# Voxel size in threshold two-photon exposure: the power ratio is not the dose ratio

A voxel is the volume of negative-tone resist that survives development after exposure at one fixed focus. In a threshold model its size follows from the beam geometry and from the ratio $q$ of the dose at the focus to the threshold dose. For two-photon absorption at a fixed exposure time, $q$ is the square of the ratio of laser power to threshold power. Section 2 works through a **wrong** attempt that inserts the power ratio itself. The later sections find the contradiction, locate the faulty line, mend the derivation and give the size of the error.

## 1. Model and conventions

**Beam.** A paraxial Gaussian beam of vacuum wavelength $\lambda$ is focused into a thick resist of uniform, constant refractive index $n$. The waist $w$ is the radius at which the intensity in the focal plane falls to $1/e^2$ of its value on the axis. With $r$ the distance from the axis and $z$ the distance from the focal plane,

$$
I(r,z,t)=\frac{I_f(t)}{u}\exp\!\left(-\frac{2r^2}{w^2u}\right),\qquad u=1+\frac{z^2}{z_R^2},\qquad z_R=\frac{\pi n w^2}{\lambda}. \tag{1}
$$

Here $I_f$ is the intensity at the focus, $z_R$ is the Rayleigh range, and the time $t$ is counted in each plane from the arrival of the pulse. The beam is taken as undepleted: absorption does not alter Eq. (1).

**Pulses.** The pulses are identical and do not overlap. Each has the form $I_f(t)=I_p\exp(-4\ln 2\;t^2/\tau^2)$, with peak intensity $I_p$ and full width at half maximum $\tau$. They arrive at the repetition rate $f$ during an exposure time $T$. The symbol $P$ denotes the average power inside the resist.

**Resist.** The resist is a model acrylate whose initiator forms radicals by two-photon absorption. With the photon energy $E_{\mathrm{ph}}=hc/\lambda$, the cross-section $\delta$ is defined so that one molecule absorbs $\delta(I/E_{\mathrm{ph}})^2$ photons per unit time. An excitation takes two photons and converts the molecule to radicals with probability $\phi$. The converted fraction $x$ of the initiator therefore obeys

$$
\frac{dx}{dt}=kI^2(1-x),\qquad k=\frac{\phi\,\delta}{2E_{\mathrm{ph}}^2}.
$$

Starting from $x=0$, the solution is

$$
x=1-e^{-kD},\qquad D=\int I^2\,dt. \tag{2}
$$

The integral $D$ is the **quadratic dose**.

**Development.** The resist is taken to survive wherever $x$ reaches a fixed value $x_{\mathrm{th}}$, with no diffusion and no shrinkage. Since $x$ rises monotonically with $D$, this is a threshold on the dose:

$$
D\ge D_{\mathrm{th}}=-\frac{\ln(1-x_{\mathrm{th}})}{k}.
$$

Consumption of the initiator thus enters the value of $D_{\mathrm{th}}$, and the voxel surface remains a surface of constant $D$.

**Setting.** The exposure uses a wavelength of 780 nm, an average power of 8 mW and an exposure time of 0.1 ms. The other parameters are assumed, so all numerical results belong to the model and not to a particular resist.

| Assumed parameter | Value |
|---|---|
| Refractive index $n$ | 1.5 |
| Waist $w$ | 500 nm |
| Pulse width $\tau$ | 100 fs |
| Repetition rate $f$ | 80 MHz |
| Cross-section $\delta$ | 10⁻⁵⁰ cm⁴ s |
| Radical yield $\phi$ | 0.1 |
| Threshold fraction $x_{\mathrm{th}}$ | 0.05 |
| Initiator density $C_0$ | 2 × 10¹⁹ cm⁻³ |

These values give a Rayleigh range of 1.51 µm. The **threshold power** $P_{\mathrm{th}}$ is the average power at which the dose at the focus just reaches $D_{\mathrm{th}}$ in the time $T$. Section 5 derives it, and its value here is 3.52 mW. Two ratios must be kept apart:

$$
p=\frac{P}{P_{\mathrm{th}}},\qquad q=\frac{D_0}{D_{\mathrm{th}}},
$$

where $D_0$ is the dose at the focus. In this setting the power ratio $p$ is 2.28.

## 2. The wrong attempt

> **This attempt is wrong.** One of its four lines is false, and the voxel size it reaches must not be used.

**Line A.** Square Eq. (1) and integrate over the exposure. The dose distribution is

$$
D(r,z)=\frac{D_0}{u^2}\exp\!\left(-\frac{4r^2}{w^2u}\right). \tag{3}
$$

**Line B.** Set $D=D_{\mathrm{th}}$. In the focal plane, $u=1$ and the edge lies at $r=d/2$, so $\exp(d^2/w^2)=q$. On the axis, the tips lie at $z=\pm L/2$, where $u^2=q$. The focal-plane diameter and the axial length are

$$
d=w\sqrt{\ln q},\qquad L=2z_R\sqrt{\sqrt q-1}. \tag{4}
$$

**Line C (wrong).** The attempt now argues: "Dose is proportional to power times time. The time is the same as in the threshold exposure, so the dose ratio equals the power ratio."

$$
q=p\qquad\text{(wrong)}
$$

**Line D (wrong as a consequence).** Insert this into Eq. (4). With a cross marking the wrong results,

$$
d_\times=w\sqrt{\ln p},\qquad L_\times=2z_R\sqrt{\sqrt p-1}\qquad\text{(wrong)}. \tag{5}
$$

The attempt ends with a **wrong diameter of 453 nm** and a **wrong length of 2.15 µm**.

Equation (5) passes three quick checks. Both expressions are lengths, both vanish at $p=1$, and both grow with power. It also has the correct shape near threshold. For $q=1+\varepsilon$ with small $\varepsilon$, Eq. (4) gives $d\approx w\sqrt{\varepsilon}$ and $L\approx z_R\sqrt{2\varepsilon}$, so that $L/d\to\sqrt2\,z_R/w$. The quantity $\varepsilon$ cancels, so Eq. (5), which sets $\varepsilon=p-1$, gives this same limit as $p\to1$. The next section detects the slip by testing the position of the edge.

## 3. The symptom

### The predicted edge is not at threshold

By Eq. (1), every point in the resist receives the same pulse train, scaled by a factor that depends on position. Two points with the same peak intensity therefore receive the same dose in the same exposure time.

Let $I_{\mathrm{th}}$ be the peak intensity at the focus when the power is $P_{\mathrm{th}}$. By the definition of $P_{\mathrm{th}}$, a point with this peak intensity is just at threshold. At any higher power, the voxel edge must then lie where the local peak intensity is $I_{\mathrm{th}}$. Intensity is proportional to power, so the local peak intensity $I_{\mathrm{loc}}$ obeys

$$
\frac{I_{\mathrm{loc}}}{I_{\mathrm{th}}}=\frac{p}{u}\exp\!\left(-\frac{2r^2}{w^2u}\right), \tag{6}
$$

and this ratio must equal 1 on the edge. The test makes no use of $q$, so it is independent of line C.

At the claimed radial edge, $u=1$ and $r=d_\times/2$:

$$
\frac{I_{\mathrm{loc}}}{I_{\mathrm{th}}}=p\exp\!\left(-\tfrac12\ln p\right)=\sqrt p .
$$

At the claimed tip, $r=0$ and $u=\sqrt p$:

$$
\frac{I_{\mathrm{loc}}}{I_{\mathrm{th}}}=\frac{p}{\sqrt p}=\sqrt p .
$$

Both points fail the test for every $p>1$. In the setting, their intensity is 1.51 times the threshold intensity, and their dose is 2.28 times the threshold dose. By Eq. (2), the converted fraction there is $1-(1-x_{\mathrm{th}})^p$, which is 0.110 instead of 0.05. The claimed edge lies inside the resist that survives development.

### One beam appears to have two waists

The same fault shows when a time sweep is compared with a power sweep. At fixed power, each pulse adds the same dose. Hence $q=T/T_{\mathrm{th}}$, where $T_{\mathrm{th}}$ is the threshold time at that power, and Eq. (4) gives

$$
d^2=w^2\ln(T/T_{\mathrm{th}}).
$$

A plot of $d^2$ against $\ln T$ has the slope $w^2$. The wrong Eq. (5) predicts the same slope for $d^2$ against $\ln P$. Setting Eq. (6) equal to 1 in the focal plane, however, gives $d^2=2w^2\ln p$, whose slope is $2w^2$.

The table lists the model's diameters for three exposures. The last column is the waist that the wrong attempt would infer by equating the drop in $d^2$ to $w^2\ln 2$.

| Exposure | $d$ (nm) | Drop in $d^2$ (µm²) | Inferred waist (nm) |
|---|---|---|---|
| Full power, full time | 641 | – | – |
| Full power, half time | 488 | 0.173 | 500 |
| Half power, full time | 254 | 0.347 | 707 |

The two inferred waists differ by a factor of $\sqrt2$, although the beam is the same. Halving the power removes twice as much from $d^2$ as halving the time, which contradicts the claim that the dose depends on the product $PT$.

## 4. The faulty line

**Line C is the faulty line.** Lines A and B hold for the quadratic dose $D=\int I^2\,dt$. The rule "power times time" holds for the fluence $\int I\,dt$, a different quantity with different units. Line C changes from one to the other under the single word "dose". Both ratios are dimensionless, so a check of units cannot reveal the change.

In effect, the attempt squares the spatial profile of the beam in line A and leaves its amplitude unsquared in line C. Multiplying the power by $p$ multiplies $I$ by $p$ at every point and instant, and so multiplies $D$ by $p^2$. The line must read

$$
q=p^2\qquad\text{at fixed } T,\ \tau,\ f \text{ and } w.
$$

The need to treat profile and amplitude alike can be seen for a dose $\int I^m\,dt$ of any order $m>0$. The edge condition is then the $m$th power of Eq. (6):

$$
\frac{p^m}{u^m}\exp\!\left(-\frac{2mr^2}{w^2u}\right)=1 .
$$

Taking the $m$th root removes $m$. At a given ratio to the threshold power, the contour is therefore the same for every order. The attempt uses $m=1$ in the numerator and $m=2$ in the rest of the expression, so its result belongs to no order at all.

For general $m$, the slope of $d^2$ against $\ln P$ remains $2w^2$. The dose is still linear in $T$, so the slope against $\ln T$ is $2w^2/m$. The ratio of the two slopes equals $m$, and the factor of 2 in the table of Section 3 is the order of the absorption.

## 5. The mended derivation

### From average power to peak intensity

Integrating Eq. (1) over any transverse plane gives the instantaneous power $\pi w^2I_f/2$. Integrating this over one pulse gives the pulse energy $P/f$:

$$
\frac Pf=\frac{\pi w^2}{2}\,I_p\,\tau\sqrt{\frac{\pi}{4\ln2}},
\qquad\text{so}\qquad
I_p=\frac{2P}{\pi w^2f\tau}\sqrt{\frac{4\ln2}{\pi}}.
$$

In the setting, the peak intensity is 2.39 × 10¹¹ W/cm².

### From peak intensity to dose

One pulse contributes $\int I_f^2\,dt=I_p^2\,\tau\sqrt{\pi/(8\ln2)}$ at the focus, and the exposure contains $fT$ pulses. Inserting $I_p$ gives

$$
D_0=\frac{4g\,P^2\,T}{\pi^2w^4f\tau},\qquad g=\sqrt{\frac{2\ln2}{\pi}}. \tag{7}
$$

Setting $D_0=D_{\mathrm{th}}$ and solving for the power gives

$$
P_{\mathrm{th}}=\frac{\pi w^2}{2}\sqrt{\frac{f\tau D_{\mathrm{th}}}{gT}}.
$$

The model's threshold dose is 6.65 × 10¹² W² s/cm⁴, which yields the threshold power of 3.52 mW quoted in Section 1. Dividing Eq. (7) by its value at threshold cancels every factor except the power:

$$
q=\left(\frac{P}{P_{\mathrm{th}}}\right)^2=p^2. \tag{8}
$$

The dose ratio in the setting is thus 5.18. If a threshold power $P_{\mathrm{ref}}$ is known for another exposure time $T_{\mathrm{ref}}$, with the same beam and pulses, Eq. (7) gives $q=(P/P_{\mathrm{ref}})^2\,T/T_{\mathrm{ref}}$. Exposures with equal $P^2T$ produce equal voxels.

### From dose to voxel

Setting Eq. (3) equal to $D_{\mathrm{th}}$ and taking the logarithm gives the whole voxel surface:

$$
r^2=\frac{w^2u}{4}\ln\frac{q}{u^2},\qquad 1\le u\le\sqrt q. \tag{9}
$$

At $u=1$ this gives the focal-plane diameter. The radius vanishes at $u=\sqrt q$, which gives the tips. With Eq. (8), the mended result for $q\ge1$ is

$$
\boxed{\;d=w\sqrt{\ln q}=w\sqrt{2\ln p},\qquad L=2z_R\sqrt{\sqrt q-1}=2z_R\sqrt{p-1}\;} \tag{10}
$$

In the setting, the **diameter is 641 nm** and the **length is 3.41 µm**.

Equation (10) passes the edge test. At the radial edge, Eq. (6) gives $p\,e^{-\ln p}=1$. At the tip, $u=p$, and Eq. (6) gives $p/p=1$.

### Where the voxel is widest

Differentiating Eq. (9) gives

$$
\frac{d(r^2)}{du}=\frac{w^2}{4}\left(\ln q-2\ln u-2\right).
$$

For $q\le e^2$, that is $p\le e$, this derivative is negative for all $u>1$. The voxel is then widest in the focal plane, and $d$ is its greatest diameter. The setting lies in this range.

For $q>e^2$, the derivative vanishes at $u=\sqrt q/e$, which corresponds to one plane on each side of the focus. There $\ln(q/u^2)=2$, and the greatest diameter is

$$
d_{\max}=w\sqrt{\frac{2\sqrt q}{e}}=w\sqrt{\frac{2p}{e}}.
$$

In that range, the $d$ of Eq. (10) is the diameter of a neck between two wider sections.

### Volume

Put $\zeta=z/z_R$ and $a=L/(2z_R)=\sqrt{\sqrt q-1}$. Summing the discs of area $\pi r^2$ from Eq. (9) gives

$$
V=\frac{\pi w^2z_R}{4}\int_{-a}^{a}(1+\zeta^2)\ln\frac{q}{(1+\zeta^2)^2}\,d\zeta
=\pi w^2z_R\int_{-a}^{a}\frac{\zeta^2+\zeta^4/3}{1+\zeta^2}\,d\zeta .
$$

The second form follows from integration by parts, because the logarithm vanishes at both tips. Its integrand equals $\zeta^2/3+2/3-2/[3(1+\zeta^2)]$, so

$$
V=\frac{2\pi}{9}\,w^2z_R\left(a^3+6a-6\arctan a\right). \tag{11}
$$

The correct volume has $a=\sqrt{p-1}$, whereas the wrong attempt leads to $a=\sqrt{\sqrt p-1}$.

### Check of the undepleted beam

To first order in the absorption, with the initiator held at its initial density, the energy absorbed per unit volume is $\delta C_0D/E_{\mathrm{ph}}$. Equation (3) integrates over a transverse plane to $\pi w^2D_0/(4u)$, and $1/u$ integrates over all $z$ to $\pi z_R$. Dividing the absorbed energy by the delivered energy $PT$ gives the absorbed fraction

$$
\eta=\frac{\pi^2\,\delta\,C_0\,w^2z_R\,D_0}{4E_{\mathrm{ph}}PT}.
$$

In the setting, $\eta$ is 3.15 × 10⁻⁵. The initiator removes less than one part in $10^4$ of the light, consistent with the premise of an undepleted beam.

## 6. The size of the error

The table compares the two calculations at 8 mW. The shortfall is the difference between the correct and wrong values, as a percentage of the correct value.

| Quantity | Wrong | Correct | Shortfall (%) |
|---|---|---|---|
| Dose ratio $q$ | 2.28 | 5.18 | 56.1 |
| Diameter (nm) | 453 | 641 | 29.3 |
| Length (µm) | 2.15 | 3.41 | 36.9 |
| Aspect ratio $L/d$ | 4.75 | 5.32 | 10.7 |
| Volume (µm³) | 0.244 | 0.828 | 70.6 |

Equation (5) is Eq. (10) with $p$ replaced by $\sqrt p$. The wrong column therefore describes the voxel that would be written at the power $\sqrt{PP_{\mathrm{th}}}$, here 5.30 mW.

### Dependence on power

Divide Eq. (5) by Eq. (10) and use $p-1=(\sqrt p-1)(\sqrt p+1)$:

$$
\frac{d_\times}{d}=\frac{1}{\sqrt2},\qquad \frac{L_\times}{L}=\frac{1}{\sqrt{1+\sqrt p}}. \tag{12}
$$

The focal-plane diameter is short by 29.3 % at every power above threshold. The shortfall in length starts from the same value as $p\to1$ and grows with power. Working close to threshold therefore does not remove the relative error.

The power ratio $p$ runs from 1 to 4 in the plot, which compares the length and focal-plane diameter of Eq. (10) with those of the wrong Eq. (5) at fixed $w$ = 500 nm and $z_R$ = 1.51 µm. All four curves start from zero at threshold, but each wrong curve then stays below the correct one. The diameters keep a constant ratio, whereas the shortfall in length grows from 36.9 % at the marked setting to 42.3 % at $p$ = 4.

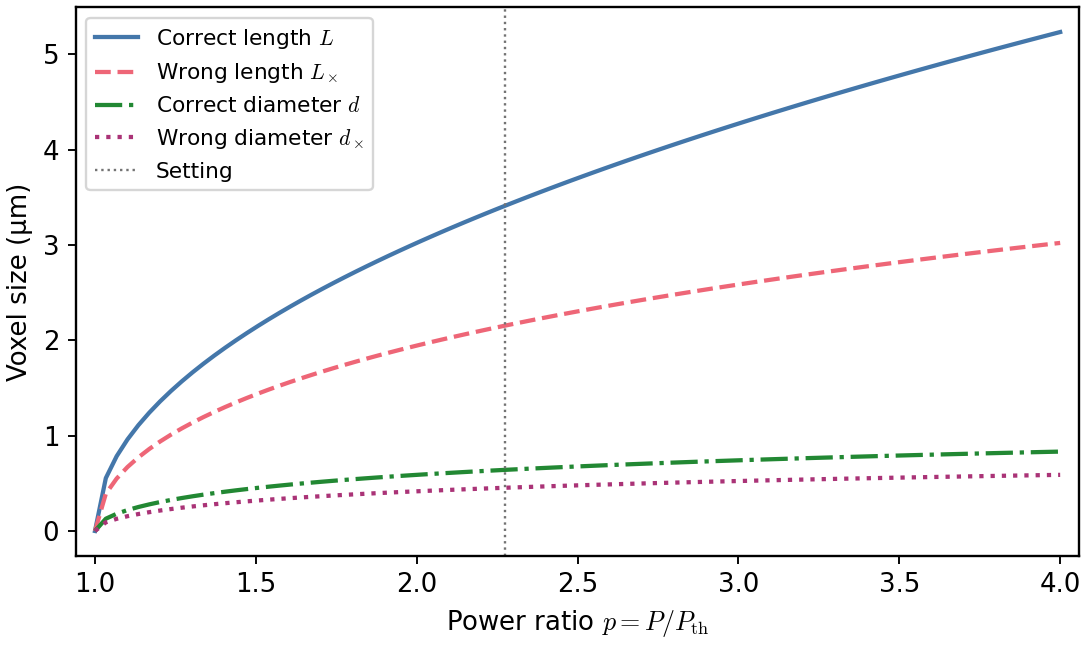

| $p$ | Wrong length (µm) | Correct length (µm) | Shortfall (%) |
|---|---|---|---|
| 1.1 | 0.667 | 0.955 | 30.1 |
| 1.5 | 1.43 | 2.14 | 33.0 |
| 4 | 3.02 | 5.23 | 42.3 |

### Effect on an exposure recipe

Suppose the power is to be chosen for a target diameter $d_*$ of 400 nm. Inverting Eqs. (10) and (5) gives the correct and wrong power ratios

$$
p_*=\exp\!\left(\frac{d_*^2}{2w^2}\right),\qquad p_\times=\exp\!\left(\frac{d_*^2}{w^2}\right)=p_*^2 .
$$

The correct setting is 4.84 mW, while the wrong formula calls for 6.67 mW. At that higher power the model resist forms a voxel of diameter $\sqrt2\,d_*$, or 566 nm. Its length is 2.86 µm instead of 1.86 µm. A formula that underestimates the voxel leads to overexposure when it is used to set the power.

### Refitting the waist does not repair the formula

Replacing $w$ by $\sqrt2\,w$ in Eq. (5) reproduces every focal-plane diameter of a power sweep. By Eq. (1), however, this waist doubles the Rayleigh range. The predicted length becomes $2/\sqrt{1+\sqrt p}$ times the correct one, which is too long for $1<p<9$. In the setting it is 4.31 µm, an excess of 26.3 %. The refitted waist also doubles the predicted slope of the time sweep.

## 7. Range of validity

Equations (10) and (11) hold for $q\ge1$ under the premises of Section 1: a stationary, undepleted, paraxial Gaussian focus in a uniform resist that contains the whole voxel; radical formation by two-photon absorption alone; a fixed threshold on the converted fraction; and no diffusion or shrinkage. The relation $q=p^2$ further requires that $P$ and $P_{\mathrm{th}}$ refer to the same wavelength, waist, pulse shape and width, repetition rate and exposure time.